Dear colleague,

Your refinement on $F$ and your refinement on $F^2$ have the same minimum and the same normal matrix, to leading order in $\sigma(I)/I$, if the model is correct and their weights are related by $w_F=4F^2w_{F^2}$. To the same order, the weighted residual on $F^2$ is twice that on $F$. The square root of a noisy intensity is biased, however, and for weak reflections the equivalence fails. I derive the result twice: first by algebra on the residuals of one data set, then from the probability distribution of repeated experiments.

## Conventions

There are $n$ reflections and $m<n$ parameters, collected in a column vector $\mathbf p$ that includes the scale factor. Sums run over reflections, whose index I suppress. Scattering is kinematic, $F$ is the modulus of the structure factor on the scale of your data, and $I=F^2$ is the corrected intensity. Symbols without a subscript are true values, and angle brackets denote averages over repeated experiments.

You observe $I_o$ with a known standard uncertainty $\sigma=\sigma(I)=\sigma(F^2)$ that does not depend on $\mathbf p$. For $I_o>0$ the observed amplitude is $F_o=\sqrt{I_o}$. The model gives a smooth, positive amplitude $F_c(\mathbf p)$ and an intensity $I_c=F_c^2$. With $\mathbf g=\nabla F_c$, the gradient with respect to the parameters, we have $\nabla I_c=2F_c\,\mathbf g$.

Subscript 1 marks refinement on $F$ and subscript 2 refinement on $F^2$, so that $w_1=w_F$ and $w_2=w_{F^2}=1/\sigma^2$. The sums to be minimised, with the weights held fixed, are

$$S_1=\sum w_1(F_o-F_c)^2,\qquad S_2=\sum w_2(I_o-I_c)^2. \tag{1}$$

Their minima $\mathbf p_1$ and $\mathbf p_2$ are taken to lie in one neighbourhood of parameter space, within which each is the lowest point of its sum. The weighted residuals $wR_1=wR(F)$ and $wR_2=wR(F^2)$ are evaluated there:

$$wR_1=\left(\frac{S_1}{\sum w_1F_o^2}\right)^{1/2},\qquad wR_2=\left(\frac{S_2}{\sum w_2I_o^2}\right)^{1/2}. \tag{2}$$

The normal matrices are the weighted sums of outer products of the model gradients,

$$N_1=\sum w_1\,\mathbf g\mathbf g^T,\qquad N_2=\sum 4F_c^2w_2\,\mathbf g\mathbf g^T, \tag{3}$$

and I take both to be positive definite. The standard uncertainty of a linear combination $\mathbf v^T\mathbf p$ of the parameters is defined as $(\mathbf v^TN^{-1}\mathbf v)^{1/2}$, with no rescaling by the goodness of fit.

## First derivation: factorising the residual

### The weights

Take one data set in which every $I_o$ is positive, and define the relative residual of each reflection by

$$u=\frac{F_o-F_c}{F_o},\qquad\text{so that}\qquad F_c=F_o(1-u).$$

Let $U$ be the largest $|u|$ among all reflections at the two minima, and suppose $U<1$. Since $F_o+F_c=2F_o(1-u/2)$, the difference of squares factorises as

$$I_o-I_c=2F_o\,(F_o-F_c)\left(1-\frac u2\right). \tag{4}$$

The contribution of a reflection to $S_2$, divided by its contribution to $S_1$, is therefore $(4F_o^2w_2/w_1)(1-u/2)^2$. This ratio tends to 1 as $u\to0$ when we choose

$$w_1=4F_o^2\,w_2,\qquad \sigma(F)\equiv w_1^{-1/2}=\frac{\sigma(F^2)}{2F_o}. \tag{5}$$

With these weights the two sums become

$$S_1=\sum w_1F_o^2u^2,\qquad S_2=\sum w_1F_o^2u^2\left(1-\frac u2\right)^2. \tag{6}$$

They share their quadratic terms and first differ at third order in the residuals.

### The normal matrix

Inserting $F_c=F_o(1-u)$ and the weights (5) into (3) gives

$$N_2=\sum w_1(1-u)^2\,\mathbf g\mathbf g^T. \tag{7}$$

For any vector $\mathbf v$, the quadratic form $\mathbf v^TN_2\mathbf v$ is thus the sum of the non-negative terms $w_1(\mathbf v^T\mathbf g)^2$ that make up $\mathbf v^TN_1\mathbf v$, each multiplied by $(1-u)^2$. With both matrices evaluated at the same minimum,

$$(1-U)^2\,\mathbf v^TN_1\mathbf v\le\mathbf v^TN_2\mathbf v\le(1+U)^2\,\mathbf v^TN_1\mathbf v.$$

Inversion reverses the order of positive definite matrices. Every standard uncertainty computed from $N_2$ therefore lies between $1/(1+U)$ and $1/(1-U)$ times the one computed from $N_1$, and the two matrices coincide as $U\to0$.

### The minimum

The minima are zeros of $\mathbf b_1=-\tfrac12\nabla S_1$ and $\mathbf b_2=-\tfrac12\nabla S_2$. Differentiating (1) gives $\mathbf b_1=\sum w_1(F_o-F_c)\mathbf g$ and $\mathbf b_2=\sum 2w_2F_c(I_o-I_c)\mathbf g$. By (4) and (5), each term of $\mathbf b_2$ is the corresponding term of $\mathbf b_1$ times $(1-u)(1-u/2)$, so

$$\mathbf b_1=\sum w_1F_o\,u\,\mathbf g,\qquad \mathbf b_2=\sum w_1F_o\left(u-\frac32u^2+\frac12u^3\right)\mathbf g. \tag{8}$$

At $\mathbf p_1$ the vector $\mathbf b_1$ vanishes, which removes the linear term of $\mathbf b_2$. The point that minimises $S_1$ thus also satisfies the condition for a minimum of $S_2$ to first order in the residuals.

To find the remaining displacement, let $U\to0$ with the model and the weights $w_2$ fixed. Half the Hessian of $S_2$ is $N_2-\sum w_2(I_o-I_c)\nabla\nabla^TI_c$, which equals $N_1+O(U)$ by (4) and (7). Expanding $\mathbf b_2(\mathbf p_2)=0$ about $\mathbf p_1$ gives $[N_1+O(U)](\mathbf p_2-\mathbf p_1)=\mathbf b_2(\mathbf p_1)$. Hence

$$\mathbf p_2-\mathbf p_1=\boldsymbol\delta+O(U^3),\qquad \boldsymbol\delta=-\frac32\,N_1^{-1}\sum w_1F_o\,u^2\,\mathbf g, \tag{9}$$

with everything on the right evaluated at $\mathbf p_1$. The two minima differ at second order.

You can compare this displacement with your standard uncertainties. Multiply the definition of $\boldsymbol\delta$ by $\boldsymbol\delta^TN_1$ and apply the Cauchy–Schwarz inequality:

$$\boldsymbol\delta^TN_1\boldsymbol\delta=-\frac32\sum w_1F_ou^2\,\mathbf g^T\boldsymbol\delta\le\frac32\left(\sum w_1F_o^2u^4\right)^{1/2}\left(\boldsymbol\delta^TN_1\boldsymbol\delta\right)^{1/2}.$$

The sum containing $u^4$ is at most $U^2S_1$. The same inequality also gives $|\mathbf v^T\boldsymbol\delta|^2\le(\mathbf v^TN_1^{-1}\mathbf v)(\boldsymbol\delta^TN_1\boldsymbol\delta)$, and together these yield

$$\frac{|\mathbf v^T\boldsymbol\delta|}{(\mathbf v^TN_1^{-1}\mathbf v)^{1/2}}\le\frac32\,U\sqrt{S_1}. \tag{10}$$

This bounds the leading displacement of any parameter in units of its own standard uncertainty.

### The factor of two

By (5), the denominators in (2) obey $\sum w_1F_o^2=4\sum w_2I_o^2$. For an imperfect fit, $S_1>0$, it follows that $wR_2/wR_1=2[S_2(\mathbf p_2)/S_1(\mathbf p_1)]^{1/2}$. Equation (6) and the defining property of each minimum give two chains of inequalities:

$$S_2(\mathbf p_2)\le S_2(\mathbf p_1)\le(1+U/2)^2S_1(\mathbf p_1),$$

$$S_2(\mathbf p_2)\ge(1-U/2)^2S_1(\mathbf p_2)\ge(1-U/2)^2S_1(\mathbf p_1).$$

Taking square roots, we obtain

$$2-U\le\frac{wR(F^2)}{wR(F)}\le2+U. \tag{11}$$

The factor of two comes from the denominators, so it arises even when the two refinements return the same structure.

### The bias

For this last step I add a statistical premise. Let the error $e=I_o-I$ have mean zero and variance $\sigma^2$, and let it be bounded by $|e|\le\eta I$ with $\eta<1$. The identity $e=2F(F_o-F)+(F_o-F)^2$, averaged over experiments, gives

$$\langle F_o\rangle-F=-\frac{\langle(F_o-F)^2\rangle}{2F}. \tag{12}$$

Under this premise the mean amplitude lies below the true one. Factorising once more, $(F_o-F)^2=e^2/(F_o+F)^2$, whose mean is $\sigma^2/(4F^2)$ up to a factor $1+O(\eta)$. To leading order, then, the $\sigma(F)$ defined in (5) is the root-mean-square error of the amplitude, and the bias is $-\sigma^2/(8F^3)$.

## Second derivation: likelihood and information

### The distribution of the amplitude

Now start afresh. Let the observed intensities be independent Gaussian variables with means $I$ and standard deviations $\sigma$, and let the model be correct, so that $I=I_c(\mathbf p^*)$ for some $\mathbf p^*$. Put $\varepsilon=\sigma/I$ for each reflection. The strong-reflection limit means that all the $\varepsilon$ tend to zero in fixed ratios, at fixed $n$.

A Gaussian intensity can be negative, so I use the signed root $y=\operatorname{sgn}(I_o)\,|I_o|^{1/2}$, which is a one-to-one function of $I_o$ and equals $F_o$ for positive intensities. The probability of a negative intensity is less than $\exp[-1/(2\varepsilon^2)]$. It vanishes faster than any power of $\varepsilon$ and does not enter the expansions below. From $I_o=y|y|$ and $dI_o=2|y|\,dy$, the density of $y$ is

$$P(y\,|\,\mathbf p)=\frac{2|y|}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(y|y|-F_c^2)^2}{2\sigma^2}\right]. \tag{13}$$

The prefactor contains no parameter of the model. Whether you record intensities or their roots, the likelihood $L$ of the whole data set therefore obeys $-2\ln L=S_2+\text{const}$.

The score, which is the gradient of $\ln L$, is $\sum2F_c(I_o-I_c)\mathbf g/\sigma^2$. Its covariance at $\mathbf p^*$ is the Fisher information matrix $J$. Independence removes the cross terms between reflections, and $\langle(I_o-I)^2\rangle=\sigma^2$ leaves

$$J=\sum\frac{4F^2}{\sigma^2}\,\mathbf g\mathbf g^T. \tag{14}$$

Intensities and signed roots have this same information matrix, because they have the same score.

### Width and bias

To find the shape of (13) at $\mathbf p^*$, introduce the scale $s=\sigma/(2F)=F\varepsilon/2$ and write $y=F+st$. For $y>0$,

$$\frac{y^2-F^2}{\sigma}=t+\frac{\varepsilon t^2}{4},\qquad \frac{2y\,dy}{\sigma}=\left(1+\frac{\varepsilon t}{2}\right)dt.$$

With the standard normal density $\phi(t)=e^{-t^2/2}/\sqrt{2\pi}$ and its derivative $\phi'=-t\phi$, the density of $t$ becomes

$$\left(1+\frac{\varepsilon t}{2}\right)\phi\!\left(t+\frac{\varepsilon t^2}{4}\right)=\phi(t)\left[1+\varepsilon\left(\frac t2-\frac{t^3}{4}\right)+O(\varepsilon^2)\right]. \tag{15}$$

In the limit, $t$ is a standard normal variable. The second and fourth moments of $\phi$ are 1 and 3, so the first-order term gives $\langle t\rangle=\varepsilon(1/2-3/4)=-\varepsilon/4$. Being odd in $t$, that term contributes nothing to $\langle t^2\rangle=1+O(\varepsilon^2)$. The left side of (15) is unchanged when $t$ and $\varepsilon$ both change sign, so the next term of $\langle t\rangle$ is of order $\varepsilon^3$. Returning to $y$, we have

$$\langle y\rangle=F-\frac{\sigma^2}{8F^3}+O(F\varepsilon^4),\qquad \operatorname{Var}y=\frac{\sigma^2}{4F^2}\left[1+O(\varepsilon^2)\right]. \tag{16}$$

The bias is $-\varepsilon/4$ times the standard deviation. A strong reflection thus yields an amplitude that is, in the limit, Gaussian and unbiased, with $\sigma(F)=\sigma/(2F)$.

### Weights and normal matrix

The inverse variance of that amplitude is $w_1=1/s^2=4F^2w_2$. Inserting this weight into (3) and comparing with (14), we find at $\mathbf p^*$

$$N_1=N_2=J.$$

Replacing the unknown $F^2$ in the weight by your $I_o$ multiplies it by $1+O(\varepsilon)$ and leaves the limit unchanged.

### The minimum

The parameter errors are of order $\varepsilon$, so to leading order each model can be linearised about $\mathbf p^*$. Each refinement is then a linear least-squares fit to independent observations, with errors of zero mean and with inverse variances as weights. By the Gauss–Markov theorem, each is unbiased and has the inverse of its normal matrix, $J^{-1}$, as its covariance.

To show that the two estimates also agree with each other, take any combination of parameters and put $A_1=\mathbf v^T\mathbf p_1$ and $A_2=\mathbf v^T\mathbf p_2$. To leading order both have the variance $\mathbf v^TJ^{-1}\mathbf v$. Their average is a third unbiased estimator formed from the same data. The density (13) is smooth in $\mathbf p$ and its support does not depend on $\mathbf p$, so the Cramér–Rao inequality applies: the variance of the average is at least $\mathbf v^TJ^{-1}\mathbf v$. Consequently, to leading order,

$$\operatorname{Var}(A_1-A_2)=2\operatorname{Var}A_1+2\operatorname{Var}A_2-4\operatorname{Var}\frac{A_1+A_2}{2}\le(2+2-4)\,\mathbf v^TJ^{-1}\mathbf v=0. \tag{17}$$

A variance cannot be negative, so $\operatorname{Var}(A_1-A_2)/(\mathbf v^TJ^{-1}\mathbf v)$ tends to zero. The difference between the two refined values, measured in standard uncertainties, vanishes in the strong-reflection limit.

### The factor of two

In a linear fit to independent Gaussian data with inverse-variance weights, the minimised sum follows the $\chi^2$ distribution with $n-m$ degrees of freedom. Hence $\langle S_1\rangle$ and $\langle S_2\rangle$ both tend to $n-m$. To leading order the denominators in (2) are $\sum F^2/s^2=4\sum\varepsilon^{-2}$ and $\sum I^2/\sigma^2=\sum\varepsilon^{-2}$. Therefore

$$\langle wR_2^2\rangle^{1/2}=\left(\frac{n-m}{\sum\varepsilon^{-2}}\right)^{1/2}=2\,\langle wR_1^2\rangle^{1/2}. \tag{18}$$

This completes the second derivation, which has used none of the relations (4) to (12).

## Six strong reflections of a model of MgO

MgO has the rock-salt structure (as compiled by Miglio, 2020). For reflections whose indices are all even, the two sublattices scatter X-rays in phase. With atomic form factors $f$, Bragg angle $\theta$, wavelength $\lambda$ and, as a model, one isotropic displacement parameter $B$ for both atoms, the amplitude is proportional to $4(f_{\rm Mg}+f_{\rm O})\exp(-B\sin^2\theta/\lambda^2)$.

Take the reflections 200, 220, 222, 400, 420 and 422, numbered $j=1,\dots,6$. Their squared indices add up to $4j$, so $\sin^2\theta/\lambda^2=j/a^2$, where the cell edge is assumed to be $a$ = 4.2 Å. We refine a scale factor $\kappa$ and the departure $\Delta B$ from the true displacement parameter. The model is then $F_c=\kappa F\exp(-j\Delta B/a^2)$, with true values $\kappa=1$ and $\Delta B=0$.

Give every reflection the relative uncertainty $\varepsilon$ = 0.02. My made-up readings are $I_o=Ir_j^2$, where $r_j^2=1+\varepsilon z_j$ and the $z_j$ are, in order, 0.8, -1.3, 0.4, 1.5, -0.6 and -1.1. With the weights (5), the true amplitudes cancel from (1), and the form factors with them:

$$S_1=\frac4{\varepsilon^2}\sum_jr_j^2\left(r_j-\kappa e^{-j\Delta B/a^2}\right)^2,\qquad S_2=\frac1{\varepsilon^2}\sum_j\left(r_j^2-\kappa^2e^{-2j\Delta B/a^2}\right)^2.$$

Minimising each sum without linearisation gives these results for the model.

| Quantity | On $F$ | On $F^2$ |
|---|---|---|
| $\kappa$ | 1.00597 | 1.00578 |
| Standard uncertainty of $\kappa$ | 0.00935 | 0.00933 |
| $\Delta B$ (Å²) | 0.03183 | 0.03161 |
| Standard uncertainty of $\Delta B$ (Å²) | 0.04232 | 0.04221 |
| Minimised sum | 5.737 | 5.731 |
| $wR$ (%) | 0.9786 | 1.956 |

The largest relative residual is $U$ = 0.0161, and the ratio of the weighted residuals, 1.9990, lies within the bounds (11). On passing from $F$ to $F^2$, the scale changes by −1.88 × 10⁻⁴ and $\Delta B$ by −2.21 × 10⁻⁴ Å². Equation (9) predicts −1.88 × 10⁻⁴ and −2.20 × 10⁻⁴ Å². In magnitude the two changes are 0.020 and 0.0052 standard uncertainties, both below the bound of 0.058 given by (10).

## How the equivalence fails

### Bias of a refined amplitude

To follow the bias into a refined parameter, consider $n$ independent Gaussian measurements of one reflection, all with the same $\sigma$, and let the single parameter be the amplitude itself, $F_c=p\ge0$. For a negative intensity I now set $F_o=0$, so that (5) gives it zero weight. Minimising (1) yields

$$p_1=\frac{\sum F_o^3}{\sum F_o^2},\qquad p_2^2=\max\left(0,\frac1n\sum I_o\right).$$

By the law of large numbers, $p_2\to F$ as $n\to\infty$, whatever the strength of the reflection, while $p_1\to\langle F_o^3\rangle/\langle F_o^2\rangle$. A fit to the amplitudes with equal weights would instead return their mean and tend to $\langle F_o\rangle$.

For small $\varepsilon$, write $I_o=I(1+\varepsilon z)$ with $z$ standard normal. The binomial expansion gives $\langle F_o^{2\nu}\rangle=I^\nu[1+\nu(\nu-1)\varepsilon^2/2+O(\varepsilon^4)]$. Taking $\nu=1/2$, $1$ and $3/2$, we find to this order

$$\langle F_o\rangle=F-\frac{\sigma^2}{8F^3},\qquad p_1\to F+\frac{3\sigma^2}{8F^3}. \tag{19}$$

At fixed $\sigma$ the weights (5) are proportional to $I_o$, so they favour the readings that fluctuate upwards, and here they reverse the sign of the bias. The first derivation agrees: with $\mathbf g=1$ and $\langle u^2\rangle=\varepsilon^2/4$, equation (9) gives $p_2-p_1=-3F\varepsilon^2/8$.

This difference stays constant as measurements accumulate, whereas the standard uncertainty $F\varepsilon/(2\sqrt n)$ falls. For large $n$ their ratio has the magnitude $3\varepsilon\sqrt n/4$, which reaches 1 at $n=16/(9\varepsilon^2)$. At $\varepsilon$ = 0.02 that is about 4400 measurements.

### Weak reflections

The bias formula in (16) and (19) is itself an expansion in $\sigma/I$, and describes the onset of the failure. For an arbitrary ratio $x=I/\sigma$ and for $\nu>0$, the moments follow directly from the Gaussian density:

$$\langle F_o^{2\nu}\rangle=\sigma^\nu\int_0^\infty\xi^\nu\,\phi(\xi-x)\,d\xi. \tag{20}$$

The table compares the bias and standard deviation of $F_o$ from (20) with the leading-order formulas. All columns after the first are in units of $\sqrt\sigma$.

| $I/\sigma$ | Bias | $-\sigma^2/(8F^3)$ | Standard deviation | $\sigma/(2F)$ |
|---|---|---|---|---|
| 50 | −3.54 × 10⁻⁴ | −3.54 × 10⁻⁴ | 0.0707 | 0.0707 |
| 10 | −0.00399 | −0.00395 | 0.159 | 0.158 |
| 3 | −0.0279 | −0.0241 | 0.310 | 0.289 |
| 1 | −0.0994 | −0.125 | 0.522 | 0.500 |
| 0 | 0.411 | diverges | 0.480 | diverges |

At $I/\sigma$ = 10 both formulas hold to within 2 per cent. At zero intensity they diverge, while the actual width is finite and the actual bias is positive. In that case the substitution $\tau=\xi^2/2$ turns the integral in (20) into $2^{\nu/2}\,\Gamma\big((\nu+1)/2\big)/(2\sqrt\pi)$, so that

$$\langle F_o\rangle=\frac{2^{1/4}\,\Gamma(3/4)}{2\sqrt\pi}\sqrt\sigma,\qquad p_1\to2^{1/4}\,\Gamma(5/4)\sqrt\sigma. \tag{21}$$

For a reflection that is truly absent, the refinement on $F$ thus converges to an amplitude of 1.08 $\sqrt\sigma$, and the refinement on $F^2$ converges to zero.

The refinement on $F$ with the weights (5) overestimates the amplitude at every strength, and increasingly so as the reflection weakens, while with equal weights the bias changes from negative to positive once $I$ is well below $\sigma$. The curves show these two biases for $n\to\infty$, $\langle F_o^3\rangle/\langle F_o^2\rangle-F$ and $\langle F_o\rangle-F$, computed from (20) as functions of $I/\sigma$ at fixed $\sigma$. For strong reflections both approach the zero line, on which the refinement on $F^2$ lies throughout.

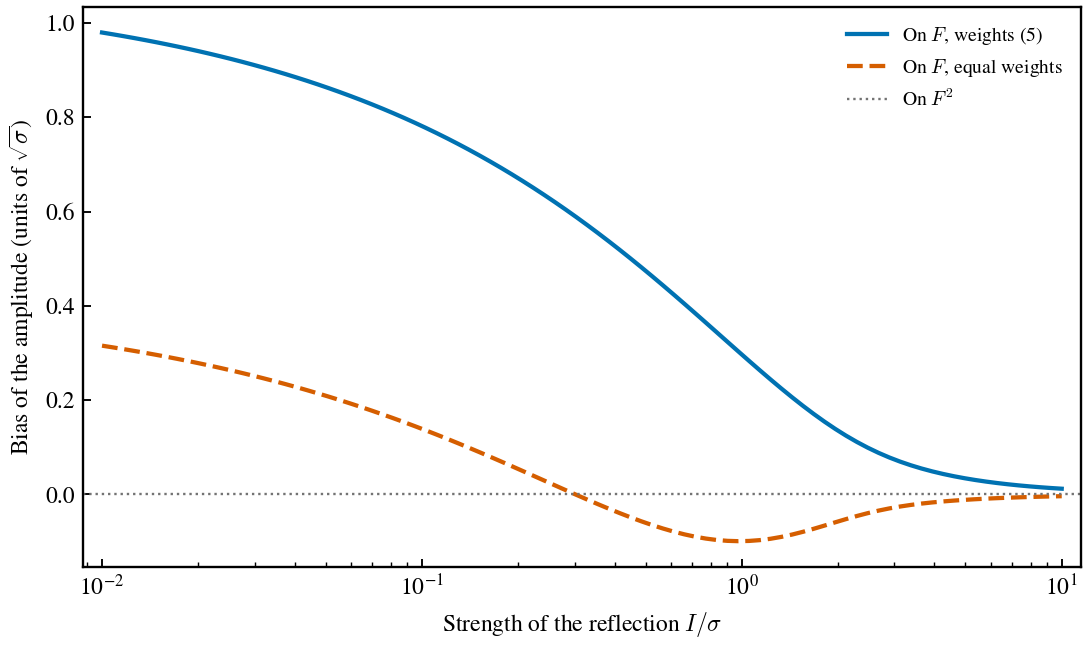

## What each route assumes

**The first route** assumes positive observed intensities, a smooth positive model amplitude, the fixed weights (5), positive definite normal matrices and two minima in a common neighbourhood. Its small quantity is the relative residual $U$. The bounds on the normal matrix and on the ratio of weighted residuals hold for any $U<1$, while the displacement (9) and its bound (10) describe the leading order as $U\to0$.

These statements concern the data set in your hands. They require no error distribution, no independence of the reflections and no correctness of the model, and they hold for any positive weights $w_2$. They do require a close fit, which precise measurements do not supply if the model is wrong. On this route the standard uncertainty is a definition, and nothing identifies $N^{-1}$ with a covariance. The bias (12) takes the further premise of errors with zero mean, bounded so that the intensity stays positive.

**The second route** assumes independent Gaussian intensities with known variances and a correct model, again smooth and with a positive definite normal matrix. Its small quantity is $\sigma/I$, which must tend to zero for every reflection at fixed $n$. The conclusions concern repeated experiments, and the factor of two in (18) is a ratio of root-mean-square values. In return for its stronger premises, this route shows that the common inverse normal matrix is the covariance of the parameters, and that both refinements attain the Cramér–Rao bound in the limit.

The two sets of premises meet for strong reflections and a correct model. The residuals $u$ are then of order $\sigma/I$, so the conditions of the first route are met with a probability that tends to 1. When $I$ is comparable with $\sigma$, both routes lose their small quantity. The likelihood (13), however, was obtained without expanding in $\sigma/I$. If your intensity errors are independent and Gaussian with known variances, minimising $S_2$ over all reflections, negative intensities included, remains the maximum-likelihood refinement at every value of $I/\sigma$.